# Compressive stress from hydrogen taken up by a growing titanium film

## The claim and its terms

**Student:** Titanium is being deposited in residual hydrogen, and the claim is that the gas leaves a compressive stress proportional to its pressure divided by the growth rate. Is the gas supposed to be squeezing the film?

**Lecturer:** No, we take the film's surface as free of traction. The stress comes from the volume that absorbed gas adds to a film that cannot widen. Let the hydrogen be a classical ideal gas of molecules of mass $m$, at partial pressure $p$ and temperature $T$. It is replenished, so the molecules heading for the film have the equilibrium distribution. A fixed fraction $S$ of them, the sticking probability, enters the film and stays. Each absorbed molecule would add a volume $\Delta v>0$ to a stress-free piece of metal, expanding it equally in all directions.

**Student:** If the molecule splits into two atoms, which am I counting?

**Lecturer:** Molecules, throughout. If each atom adds $v_{\mathrm H}$, then $\Delta v=2v_{\mathrm H}$. The film lies in the $xy$ plane on a rigid substrate and grows along $z$ at a constant rate $R$, so its thickness after a time $t$ is $h=Rt$. It is isotropic and linearly elastic, with Young's modulus $E$ and Poisson ratio $\nu$. Its biaxial and bulk moduli are

$$M=\frac{E}{1-\nu},\qquad K=\frac{E}{3(1-2\nu)}.$$

Tension counts as positive, $k$ is Boltzmann's constant, and $\sigma$ is the hydrogen's contribution to the in-plane stress. To first order in the uptake, the claim is

$$\sigma=-\frac{M\,S\,p\,\Delta v}{3R\sqrt{2\pi mkT}}.\tag{1}$$

## First derivation: count arrivals, then apply Hooke's law

**Lecturer:** The gas has number density $p/kT$. A molecule moving toward the film with normal velocity $v$ arrives within $dt$ if it starts within a distance $v\,dt$. Averaging over the Maxwell distribution gives the arrivals per unit area and time:

$$\Phi=\frac{p}{kT}\int_0^\infty v\sqrt{\frac{m}{2\pi kT}}\;e^{-mv^2/2kT}\,dv=\frac{p}{\sqrt{2\pi mkT}}.\tag{2}$$

During $dt$, unit area of film gains a volume $R\,dt$ and $S\Phi\,dt$ molecules. If they remain in the layer that buries them, their number density is

$$n=\frac{S\Phi}{R}.\tag{3}$$

Cut free, that layer would swell by the volume fraction $n\Delta v$. The three directions share the swelling equally, so the stress-free linear strain is

$$\varepsilon^*=\frac{n\Delta v}{3}.\tag{4}$$

**Student:** But the layer forms at a free surface. Why doesn't it grow with a wider spacing and no stress?

**Lecturer:** Excluding that takes a premise. Each metal layer adopts the in-plane spacing of the layer below, and the hydrogen enters between the metal sites without changing their number per unit area. The substrate fixes the first layer, so the total in-plane strain stays zero.

The film is laterally uniform and its top is free, so force balance gives $\sigma_{zz}=0$. By symmetry $\sigma_{xx}=\sigma_{yy}=\sigma$. The total strain is the elastic strain plus the stress-free strain:

$$\varepsilon_{xx}=\frac{\sigma-\nu\sigma}{E}+\varepsilon^*=0.\tag{5}$$

Solving for the stress gives

$$\sigma=-M\varepsilon^*=-\frac{M\,n\,\Delta v}{3}.\tag{6}$$

Inserting (2) and (3) into (6) gives (1).

**Student:** The film can still swell upward. Haven't you left out that relief?

**Lecturer:** It is contained in $\sigma_{zz}=0$. The normal strain is

$$\varepsilon_{zz}=\varepsilon^*-\frac{2\nu\sigma}{E}=\frac{1+\nu}{1-\nu}\,\varepsilon^*.$$

The film does thicken, but (5) still requires an elastic strain $-\varepsilon^*$ in the plane. The thickening changes $R$ by the fraction $\varepsilon_{zz}$, which is first order in the uptake and therefore enters (1) at second order.

## Second derivation: momentum balance and reciprocity

**Student:** You smeared the hydrogen into a uniform swelling and froze it where it landed. Suppose it sits at discrete sites and moves between them. Can you get the result without (2) to (6)?

**Lecturer:** Yes, starting with the flux. Imagine a potential step of height $U$ in a gas at equilibrium, with one-way flux $\Phi$ on the low side. On the high side the density is reduced by the Boltzmann factor $e^{-U/kT}$. At a given temperature the one-way flux is proportional to the density, so a flux $\Phi e^{-U/kT}$ comes down the step.

An equal flux must go up, and it consists of the molecules whose kinetic energy of normal motion, $W$, exceeds $U$. The fraction of arrivals with $W>U$ is thus $e^{-U/kT}$ for every $U$, and their probability density in $W$ is $e^{-W/kT}/kT$. Their mean normal momentum is

$$\bar q=\int_0^\infty\sqrt{2mW}\;e^{-W/kT}\,\frac{dW}{kT}=\sqrt{\frac{\pi mkT}{2}}.\tag{7}$$

Pressure is the flux of normal momentum through a plane, and the two opposite streams contribute equally. Hence

$$p=2\Phi\bar q,\qquad \Phi=\frac{p}{\sqrt{2\pi mkT}}.\tag{8}$$

**Student:** That factor 2 looks like molecules bouncing back, and some of yours stick.

**Lecturer:** The balance is drawn in the equilibrium gas, where both streams exist. It determines the incoming stream, which by our premise is what the film receives. The fraction $S$ is applied afterward.

Now represent each absorbed molecule as a centre of dilatation acting on the unaltered metal. This is a set of three perpendicular pairs of outward point forces, each pair having a moment $P$, force times separation. Under a uniform strain $e_{ij}$, the pair along $x$ does work $Pe_{xx}$, so the whole centre does work $P(e_{xx}+e_{yy}+e_{zz})$. Two separated atoms are two centres of moment $P/2$ and together do the same work.

**Student:** You have traded $\Delta v$ for an unknown $P$.

**Lecturer:** Betti's reciprocal theorem connects them. For two equilibrium loadings of one linearly elastic body, the forces of the first do the same work through the displacements of the second as the forces of the second do through those of the first.

Take a free piece of metal. The first loading is one centre, which enlarges the piece by $\Delta v$. The second is a uniform hydrostatic tension $s$, which produces a volume strain $s/K$. The theorem reads $Ps/K=s\,\Delta v$, so

$$P=K\,\Delta v.\tag{9}$$

Next take a square patch of film of side $L$ with both faces free. Represent the substrate's constraint by rigid, frictionless walls at the four edges. The first loading consists of $N$ centres, placed anywhere inside, together with the wall reactions. Let $F$ be the mean reaction per unit edge length, positive in tension, so that $F/h$ is the mean in-plane stress.

For the second loading, apply a uniform normal stress $Me$ to the four edges of the hydrogen-free patch. By the definition of $M$ it produces a strain $e$ along both $x$ and $y$, so each edge moves outward by $eL/2$. The volume strain is the mean of the three normal stresses divided by $K$, which is $\frac{2}{3}Me/K$.

The second loading does no work through the displacements of the first, because the walls hold the edges in place. In the opposite pairing, the four wall reactions do work $4(FL)(eL/2)$, and each centre does work $\frac{2}{3}PMe/K$. Therefore

$$2FL^2e+\frac{2}{3}\,\frac{NPMe}{K}=0.\tag{10}$$

With (9), the bulk modulus cancels:

$$F=-\frac{M\,\Delta v}{3}\,\frac{N}{L^2}.\tag{11}$$

**Student:** The positions of the molecules have dropped out, but so has the growth rate.

**Lecturer:** The positions drop out because the second loading strains every point alike, so moving hydrogen within the film leaves $F$ unchanged. After a time $t$ the patch holds $N=S\Phi L^2t$ molecules, and (8) and (11) give

$$\frac{dF}{dt}=-\frac{M\,S\,p\,\Delta v}{3\sqrt{2\pi mkT}}.\tag{12}$$

The force builds up at a rate independent of $R$. Dividing the accumulated force by $h=Rt$ gives (1) for the mean stress. Faster growth spreads the same force over a greater thickness, which is the origin of the factor $1/R$.

## What each route assumes

**Student:** Both routes could share a wrong premise. What is common to them?

**Lecturer:** Both take an equilibrium incoming gas, a constant $S$ and $R$, and no loss of absorbed hydrogen. Both take an isotropic, linearly elastic film whose moduli the hydrogen does not change, and an isotropic added volume that is the same for every molecule. Both hold the lateral size fixed, with no plastic flow and no loss of metal sites. The scaling $\sigma\propto p/R$ follows when $S$, $T$, $M$ and $\Delta v$ are held fixed, and the stress is compressive because $\Delta v>0$.

**Student:** And where do they differ?

**Lecturer:** The first uses the Maxwell velocity distribution and treats the hydrogen as a continuous, laterally uniform swelling that stays where it was buried. In return it gives the stress at each depth.

The second uses the Boltzmann factor and the balance of opposite fluxes. It treats the hydrogen as point centres whose fields add, and it replaces the substrate by walls. It needs no premise about where the hydrogen sits, and it gives the force and the mean stress. Applying (6) layer by layer to a profile $n(z)$ and integrating over depth returns (11), so the routes also agree for a nonuniform profile.

**Student:** Equation (1) diverges as $R\to0$. Doesn't that refute it?

**Lecturer:** That limit violates the premise of dilute uptake. We require $n\Delta v\ll1$ and a small number of hydrogen atoms per metal atom, $c=2n/n_{\mathrm{Ti}}$, where $n_{\mathrm{Ti}}$ is the number density of metal atoms. Both quantities grow as $p/R$.

To check them, take a model of the titanium film with these assumed parameters: $E$ = 120 GPa, $\nu$ = 0.3, $\Delta v$ = 6 Å³, $S$ = 0.1 and $n_{\mathrm{Ti}}$ = 6.0 × 10²² cm⁻³. Let $m$ = 2.016 amu, $T$ = 300 K, $p$ = 1.0 × 10⁻⁵ Pa and $R$ = 0.5 nm/s. Then $M$ = 171 GPa, $\Phi$ = 1.07 × 10¹⁴ cm⁻² s⁻¹ and $n\Delta v$ = 0.129 %. Doubling first the pressure and then the growth rate gives the model's values:

| $p$ (Pa) | $R$ (nm/s) | $c$ (%) | $\sigma$ (MPa) | $dF/dt$ (N m⁻¹ s⁻¹) |
|---|---|---|---|---|
| 1.0 × 10⁻⁵ | 0.50 | 0.714 | −73.5 | −0.0367 |
| 2.0 × 10⁻⁵ | 0.50 | 1.43 | −147 | −0.0735 |
| 2.0 × 10⁻⁵ | 1.0 | 0.714 | −73.5 | −0.0735 |

In all three cases there are fewer than two hydrogen atoms per hundred metal atoms, and the swelling is below one percent. The first and last rows share the ratio $p/R$ and have the same stress. The last two rows share $p$ and build up force at the same rate.

The plot below shows the stress (1) against the growth rate for $p$ = 1.0 × 10⁻⁵ Pa and 2.0 × 10⁻⁵ Pa, with the other parameters as above and the three rows of the table marked. The compression weakens as $1/R$ along each curve, and at any given $R$ it is twice as large at the higher pressure. The horizontal line at −73.5 MPa meets the curves at $R$ = 0.50 and 1.0 nm/s, so doubling the growth rate offsets doubling the pressure.

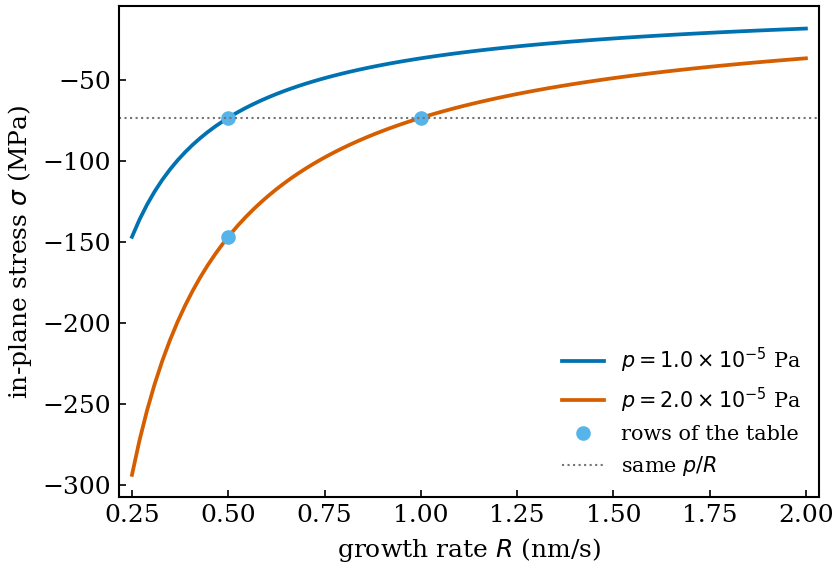

